# Which film keeps two electrons repelling most strongly?

Two electrons sit in an insulating film, midway between two metal plates. The insulator divides their repulsion energy by its dielectric constant $\kappa$. The plates weaken it further, because each electron draws opposite charge to the metal surfaces.

Panel (a) shows three model films with different $\kappa$ and different plate spacing $L$. Panel (b) shows the repulsion energy calculated for each, as a percentage of its value in vacuum at the same distance $r$. The electrons are treated as fixed point charges and the plates as ideal, wide metal sheets.

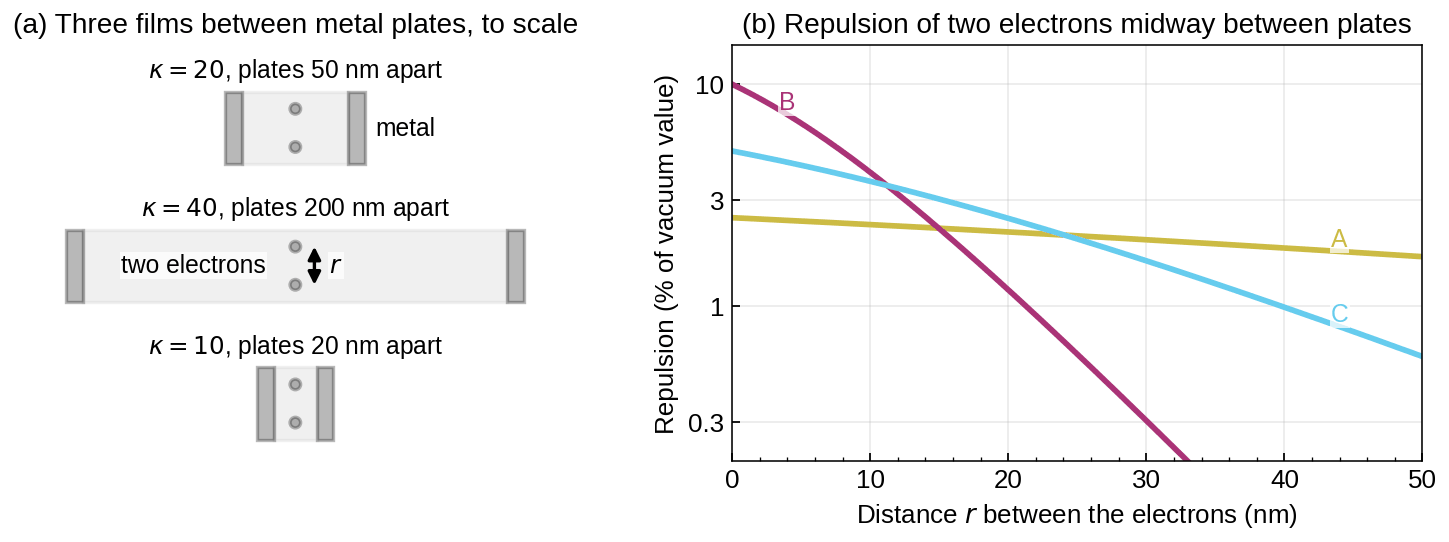

## Exercise

**(a)** Match curves A, B and C to the three films.

**(b)** For each film, find the range of $r$ on the graph in which it keeps the strongest repulsion. At the shortest distance where the lead changes hands, what fraction of the repulsion have the plates left in each of the two films involved?

**(c)** Explain why the fraction left by the plates depends only on $r/L$. Test this with two of the curves at $r/L=\tfrac12$. Then predict the percentage for the film with $L=200$ nm at $r=100$ nm, beyond the edge of the graph, and compare it with the $\kappa=20$ film at the same distance.

## Solution

**(a)** When $r$ is very small, the plates are far away by comparison and hardly matter. Only the insulator counts, so each curve must start at $100\%/\kappa$: 10%, 5% and 2.5% for $\kappa=10$, 20 and 40. The left-hand ends of the curves give the match:

- B is the film with $\kappa=10$, $L=20$ nm.
- C is the film with $\kappa=20$, $L=50$ nm.
- A is the film with $\kappa=40$, $L=200$ nm.

The slopes agree: the closer the plates, the faster the curve falls.

**(b)** Follow the uppermost curve from left to right. It changes twice, near 11 nm and near 24 nm.

| Distance | Strongest repulsion |
|---|---|
| below about 11 nm | $\kappa=10$ |
| about 11 to 24 nm | $\kappa=20$ |
| about 24 nm to the edge of the graph | $\kappa=40$ |

The remaining crossing, between A and B, lies underneath C. It only decides which film comes second.

At the first change of lead, both curves stand at about 3.5%. Dividing by their starting values gives what the plates have left:

$$\text{B: } \frac{3.5}{10}=0.35,\qquad \text{C: } \frac{3.5}{5}=0.70 .$$

The insulator in B weakens the repulsion half as much as the one in C, but here the plates leave only half as large a fraction. The two effects cancel exactly, which is why the curves meet.

**(c)** The charge drawn to the plates acts on the electrons like a row of image charges behind the metal, at distances set by $L$. Double both $r$ and $L$, and every distance in the problem doubles. Each contribution to the energy varies as 1/distance, so each is halved. The repulsion without plates is halved too, and the fraction left stays the same.

For the test, $r/L=\tfrac12$ means $r=10$ nm on B and $r=25$ nm on C:

$$\text{B: } \frac{4.0}{10}=0.40,\qquad \text{C: } \frac{2.0}{5}=0.40 .$$

The fractions agree. For $L=200$ nm, the same ratio occurs at $r=100$ nm, so the prediction is

$$2.5\%\times0.40=1.0\% .$$

For the $\kappa=20$ film, $r=100$ nm means $r/L=2$. Curve B leaves the graph before reaching that ratio, but it still supplies a limit. At $r=30$ nm, where $r/L=1.5$, it reads about 0.3%, a fraction of $0.3/10=0.03$. The $\kappa=20$ film therefore has

$$5\%\times0.03=0.15\%$$

left at $r=1.5\times50=75$ nm, and less still at 100 nm. There the $\kappa=40$ film keeps more than six times as much repulsion, although its insulator alone weakens the repulsion twice as strongly. At long range, the distance to the metal matters more than the choice between these insulators.